# Guiding strength and centring of lamellae on a chemical stripe

A symmetric A–B diblock copolymer forms lamellae of period $L_0$, so that an A lamella and a B lamella are each $L_0/2$ wide. The lamellae stand perpendicular to a flat substrate and run parallel to a straight guide stripe. The coordinate $x$ runs across the stripe, which occupies $|x|\le w/2$. The energy $E$ is a free energy per unit length along the stripe.

The composition at the substrate is described by $m=\phi_A-\phi_B$, where the local volume fractions obey $\phi_A+\phi_B=1$. The profile is written $m(u)$, with $u$ measured from the centre of an A lamella. A film with an A lamella centred at $x=s$ then has the composition $m(x-s)$. The position $s=0$ is called **A-centred**, and $s=L_0/2$ is called **B-centred**.

The results hold under four premises.

1. **Rigid pattern.** The film shifts as a whole, and neither its period nor its profile responds to the stripe. Its interior and its top surface contribute an energy that is independent of $s$.
2. **Symmetric profile.** The profile obeys $m(-u)=m(u)$ and $m(u+L_0/2)=-m(u)$, and it does not increase between $u=0$ and $u=L_0/2$.
3. **Local contact energy.** The substrate contributes $\gamma_A\phi_A+\gamma_B\phi_B$ per unit area, where $\gamma_A$ and $\gamma_B$ are its interfacial energies with the pure blocks. On the stripe the contrast $G=\gamma_B-\gamma_A$ is uniform and positive, so the stripe prefers A.
4. **Neutral background.** Outside the stripe $\gamma_A=\gamma_B$. Problem 8 relaxes this premise.

## Problem 1. The energy as an overlap integral

*Find the part of the energy that depends on $s$, and express the difference between the two centred positions by a single length.*

**Solution.** The volume fractions are $\phi_A=(1+m)/2$ and $\phi_B=(1-m)/2$. The contact energy per unit area becomes

$$\gamma_A\phi_A+\gamma_B\phi_B=\frac{\gamma_A+\gamma_B}{2}-\frac{\gamma_B-\gamma_A}{2}\,m .$$

The first term does not contain the composition, and the second vanishes on the neutral background. Collecting everything that is independent of $s$ in a constant $E_0$ gives

$$E(s)=E_0-\frac G2\,I(s,w),\qquad I(s,w)=\int_{-w/2}^{w/2}m(x-s)\,dx. \tag{1}$$

The overlap $I$ is the width of stripe in contact with A minus the width in contact with B. A shift by half a period exchanges the blocks, so $I(s+L_0/2,w)=-I(s,w)$. Define the signed guiding length as the overlap in the A-centred position:

$$D(w)=I(0,w)=2\int_0^{w/2}m(u)\,du. \tag{2}$$

The A-centred energy is then $E_0-GD/2$ and the B-centred energy is $E_0+GD/2$. Their difference is

$$\Delta E=E(\text{A-centred})-E(\text{B-centred})=-G\,D(w). \tag{3}$$

A positive $D$ favours the A-centred position, and a negative $D$ favours the B-centred one.

## Problem 2. The guiding length for sharp interfaces

*Evaluate $D(w)$ for $m=+1$ throughout each A lamella and $m=-1$ throughout each B lamella.*

**Solution.** Start from a narrow stripe under the middle of an A lamella and widen it symmetrically.

Up to $w=L_0/2$ the stripe lies entirely under A, so $D=w$.

Beyond that width the edges advance under the two neighbouring B lamellae. The A contact stays at $L_0/2$, while the B contact is $w-L_0/2$. Their difference is $D=L_0-w$, which holds until both B lamellae lie fully on the stripe at $w=3L_0/2$.

Further widening adds contact with the next two A lamellae. The A contact is now $w-L_0$ and the B contact stays at $L_0$, so $D=w-2L_0$. Together,

$$D(w)=\begin{cases}w, & 0\le w\le L_0/2,\\ L_0-w, & L_0/2\le w\le 3L_0/2,\\ w-2L_0, & 3L_0/2\le w\le 5L_0/2.\end{cases} \tag{4}$$

The guiding length peaks at $+L_0/2$ for $w=L_0/2$, crosses zero at $w=L_0$ and reaches $-L_0/2$ for $w=3L_0/2$. Its extremes occur where both stripe edges coincide with A–B interfaces.

## Problem 3. A stripe one period wide

*The equality of two energies at $w=L_0$ leaves open whether some other position is preferred. Show that none is, for any profile that obeys premise 2, and find the effect of adding one period to the width.*

**Solution.** Cut any interval of length $L_0$ into two halves. At corresponding points of the halves $m$ has opposite values, so its integral over the interval is zero. Therefore

$$I(s,L_0)=0\quad\text{for every } s. \tag{5}$$

By Eq. (1) the energy is then independent of position, whatever the contrast $G$. A stripe one period wide exerts no guiding on the rigid pattern.

Now take a stripe of width $w+L_0$, for which the integral runs from $-w/2-L_0/2$ to $w/2+L_0/2$. The first full period of this range contributes zero. The remainder runs from $-w/2+L_0/2$ to $w/2+L_0/2$, which is the original stripe moved by half a period. On it the composition has the opposite sign, so

$$I(s,w+L_0)=-I(s,w)=I(s+L_0/2,\,w). \tag{6}$$

Adding one period to the width thus moves the energy curve by half a period and preserves its shape. In particular $D(w+L_0)=-D(w)$, and guiding vanishes at every whole multiple of $L_0$.

## Problem 4. The centring rule and the barrier

*Show that the two centred positions give the lowest and the highest energy, and determine which is which.*

**Solution.** With $u=x-s$, the limits of the overlap integral become $-w/2-s$ and $w/2-s$. Differentiating with respect to $s$ and using the evenness of $m$ gives the lateral force on the film per unit length of stripe:

$$F(s)=-\frac{dE}{ds}=\frac G2\left[m\!\left(\frac w2+s\right)-m\!\left(\frac w2-s\right)\right]. \tag{7}$$

The force is set by the difference between the compositions at the two stripe edges.

By premise 2, $m(u)$ is a non-decreasing function of $\cos(2\pi u/L_0)$. The bracket in Eq. (7) is therefore zero or has the sign of

$$\cos\frac{\pi(w+2s)}{L_0}-\cos\frac{\pi(w-2s)}{L_0}=-2\sin\frac{\pi w}{L_0}\,\sin\frac{2\pi s}{L_0}.$$

Since $E(s)$ is even and has period $L_0$, it is enough to examine $0<s<L_0/2$, where the last sine is positive. If $\sin(\pi w/L_0)>0$, then $F\le0$ throughout this range, and the energy never falls on the way from A-centred to B-centred. If $\sin(\pi w/L_0)<0$, it never rises. This gives the **centring rule**:

| Stripe width | Position of lowest energy |
|---|---|
| $0<w<L_0$ | A-centred |
| $w=L_0$ | no preference |
| $L_0<w<2L_0$ | B-centred |
| $w=2L_0$ | no preference |

By Eq. (6) the sequence repeats with period $2L_0$ in the width.

To slip by one period, the film must pass through the other centred position, which has the highest energy. The barrier to this slip defines the **guiding strength**:

$$W=G\,|D(w)|. \tag{8}$$

## Problem 5. The shape of the energy well

*For sharp interfaces, find the energy as a function of the displacement $t$ from the preferred centred position.*

**Solution.** Let the detuning $\delta$ be the distance from $w$ to the nearest odd multiple of $L_0/2$, so that $0\le\delta\le L_0/2$. Equations (4) and (6) then give

$$|D|=\frac{L_0}{2}-\delta. \tag{9}$$

By Eq. (6) it is enough to treat $0<w<L_0$, where $t=s$. At $t=0$ both stripe edges lie under the same block, each at a distance $\delta/2$ from the nearest interface. Equation (7) gives zero force until an interface reaches one edge, at $|t|=\delta/2$.

The edges then lie under different blocks, and the restoring force has magnitude $G$. It persists until an interface reaches the other edge, at $|t|=L_0/2-\delta/2$. Integrating the force gives

$$E-E_{\min}=\begin{cases}0, & |t|\le\delta/2,\\ G\,(|t|-\delta/2), & \delta/2\le|t|\le(L_0-\delta)/2,\\ G\,(L_0/2-\delta), & (L_0-\delta)/2\le|t|\le L_0/2.\end{cases} \tag{10}$$

The last line reproduces the barrier of Eqs. (8) and (9). Detuning has two effects: it lowers the barrier by $G\delta$, and it opens a flat bottom of full width $\delta$ in the well. Within that flat range the stripe does not fix the placement of the lamellae. At $\delta=0$ the well is V-shaped.

## Problem 6. Interfaces of finite width

*Replace each step in $m$ by a linear ramp between $+1$ and $-1$, of full width $b<L_0/2$ and centred on the former step. Find the guiding length and the stiffness of the well.*

**Solution.** The new profile obeys premise 2, so Eq. (3), the zeros of guiding and the centring rule all carry over. Again take $0<w<L_0$. Within a ramp $m=2v/b$, where $v$ is the distance from its centre, counted positive towards A.

At $w=L_0/2$ each stripe edge lies at the centre of a ramp. The stripe includes half of each ramp, a width $b/2$ over which the mean of $m$ is $1/2$. Each edge thus loses $b/4$ of overlap relative to the sharp profile, and $D=(L_0-b)/2$.

Detuning moves each edge by $\delta/2$. An inward move removes A-rich contact, and an outward move adds B-rich contact. For $\delta\le b$ either move lowers the overlap, per edge, by

$$\int_0^{\delta/2}\frac{2v}{b}\,dv=\frac{\delta^2}{4b}.$$

For $\delta\ge b$ each ramp lies wholly on or wholly off the stripe. A complete ramp has the same integral as the step it replaces, so Eq. (9) is recovered. Hence

$$|D|=\begin{cases}\dfrac{L_0}{2}-\dfrac{b^2+\delta^2}{2b}, & \delta\le b,\\ \dfrac{L_0}{2}-\delta, & \delta\ge b.\end{cases} \tag{11}$$

For $\delta<b$, both edges stay within their ramps as long as $|t|\le(b-\delta)/2$. The profile has slope $-2/b$ there, so the bracket in Eq. (7) equals $-4t/b$. The force is linear in the displacement:

$$F=-kt,\qquad k=\frac{2G}{b}. \tag{12}$$

A lateral load $f$ per unit length of stripe then produces the placement error $t=f/k$, provided $|f|\le G(1-\delta/b)$.

For $b<\delta<L_0/2$, both edges lie under the same pure block until $|t|=(\delta-b)/2$. The well then has a flat bottom of full width $\delta-b$.

## Problem 7. The process window in stripe width

*A process requires a guiding strength of at least $W_{\min}>0$. Which stripe widths meet this requirement?*

**Solution.** Define the allowance

$$a=\frac{L_0}{2}-\frac{W_{\min}}{G}.$$

By Eq. (8) the requirement reads $L_0/2-|D|\le a$. According to Eq. (11), the left side rises from $b/2$ at $\delta=0$ to $b$ at $\delta=b$, and equals $\delta$ from there on. No width qualifies if $a<b/2$. Otherwise the largest permitted detuning is

$$\delta_{\max}=\begin{cases}\sqrt{b\,(2a-b)}, & b/2\le a\le b,\\ a, & a\ge b.\end{cases} \tag{13}$$

The first A-centred window is $w=L_0/2\pm\delta_{\max}$, and the first B-centred window is $w=3L_0/2\pm\delta_{\max}$. The two have the same absolute tolerance. As a fraction of the nominal width, the tolerance of the wider stripe is one third that of the narrower.

## Problem 8. A stripe array with a non-neutral background

*Stripes repeat at a pitch $P=NL_0>w$, where $N$ is a whole number. The background has a uniform contrast $G_b$, defined as $\gamma_B-\gamma_A$ on that surface. Find the energy per stripe.*

**Solution.** Because the pitch is a whole number of periods, every stripe sees the same overlap $I$. One cell of width $P$ contains $N$ full periods, so the integral of $m$ over the cell is zero. The background part of the cell therefore has the overlap $-I$. With a new constant $E_0'$, the energy per cell is

$$E(s)=E_0'-\frac G2\,I+\frac{G_b}{2}\,I=E_0'-\frac{G-G_b}{2}\,I. \tag{14}$$

This is Eq. (1) with $G$ replaced by $G-G_b$. For $G_b<G$, all the preceding results hold per stripe after that replacement. A background that prefers B strengthens the guiding, and one that prefers A weakens it. Guiding vanishes at $G_b=G$, and for $G_b>G$ the centring rule is inverted.

## Problem 9. A 42 nm cross-linked PS stripe under PS-b-PMMA

*A polystyrene-block-poly(methyl methacrylate) film, PS-b-PMMA, has the period $L_0=$ 28 nm. It lies on a flat cross-linked PS stripe of width $w=$ 42 nm. Model it as symmetric lamellae obeying premises 1 to 4, with A = PS and B = PMMA. Assume that the stripe prefers PS, with an assumed contrast $G=$ 1 mJ/m². The energies and tolerances that follow belong to this model.*

*(a) Find the centring and the guiding strength for sharp interfaces.*

*(b) For an assumed ramp width $b=$ 5 nm, find the guiding strength and the placement error under an assumed load $f=$ 0.2 mN/m.*

*(c) With the same ramps, find the width window for a required strength $W_{\min}=$ 10 pJ/m.*

*(d) Repeat the stripe at a pitch of 3 periods, with an assumed background contrast $G_b=$ 0.2 mJ/m². Is the requirement still met?*

**Solution.**

**(a)** The ratio $w/L_0$ is $3/2$, so the stripe lies in the B-centred range with $\delta=0$. Equation (4) gives $D=L_0-w=$ -14.0 nm. By Eq. (3), the PS-centred energy exceeds the PMMA-centred energy by $\Delta E=$ 14 pJ/m, which is also the guiding strength. **The PS-preferring stripe centres a PMMA lamella.**

Counting contacts gives the same result. The stripe holds three lamellae, each 14.0 nm wide. The sequence PMMA–PS–PMMA puts 14.0 nm of PS on the stripe, whereas PS–PMMA–PS puts 28.0 nm of PS on it. The second arrangement replaces 14.0 nm of PMMA contact by PS contact and gains $G$ per unit area in doing so.

**(b)** At $\delta=0$, Eq. (11) gives $|D|=(L_0-b)/2=$ 11.5 nm, and the guiding strength becomes 11.5 pJ/m. The centring stays on PMMA. By Eq. (12), the restoring force grows by 0.400 mN/m for each nanometre of displacement. The load is smaller than $G$, so the linear law applies, and the placement error is $f/k=$ 0.500 nm.

**(c)** Equations (4) and (11) give the guiding length at other stripe widths:

| $w$ (nm) | $D$, sharp (nm) | $D$, ramp (nm) | Centred block |
|---|---|---|---|
| 14.0 | 14.0 | 11.5 | PS |
| 21.0 | 7.0 | 7.0 | PS |
| 28.0 | 0 | 0 | no preference |
| 35.0 | -7.0 | -7.0 | PMMA |
| 42.0 | -14.0 | -11.5 | PMMA |
| 44.0 | -12.0 | -11.1 | PMMA |
| 49.0 | -7.0 | -7.0 | PMMA |
| 56.0 | 0 | 0 | no preference |

The allowance is $a=$ 4 nm, which lies between $b/2$ and $b$. The first line of Eq. (13) then gives $\delta_{\max}=$ 3.87 nm. The window runs from 38.1 nm to 45.9 nm, a tolerance of ±9.22% of the nominal width. Since $\delta_{\max}<b$, the well has no flat bottom anywhere in this window.

Which stripe widths guide strongly enough, and which block do they centre? The plot shows $D$ against $w/L_0$ for $L_0=$ 28 nm, with sharp interfaces and with ramps of width $b=$ 5 nm, which round off the extremes but leave the zeros in place. The requirement is met where $|D|$ reaches or exceeds $W_{\min}/G=$ 10.0 nm, in two equally wide windows: one around $w=L_0/2$ that centres PS and one around $w=3L_0/2$ that centres PMMA.

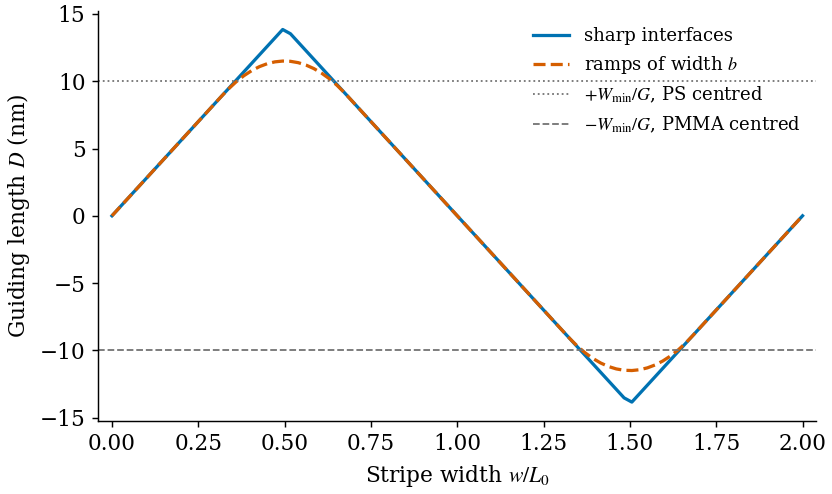

A stripe of width 14 nm has the same guiding strength and a relative tolerance of ±27.7%, but it centres PS. Exchanging one stripe for the other on the same centre line therefore moves every lamella by 14.0 nm.

**(d)** The pitch is 84 nm. By Eq. (14) the effective contrast is $G-G_b=$ 0.800 mJ/m², and the guiding strength per stripe falls to 9.20 pJ/m. The effective contrast is positive, so PMMA remains centred, but the strength is below the requirement.

Solving $(G-G_b)|D|\ge W_{\min}$ for the background gives $G_b\le G-W_{\min}/|D|$. In this model the 42 nm stripe holds a PMMA lamella on its centre line with the required strength as long as the background contrast in favour of PS does not exceed 0.130 mJ/m².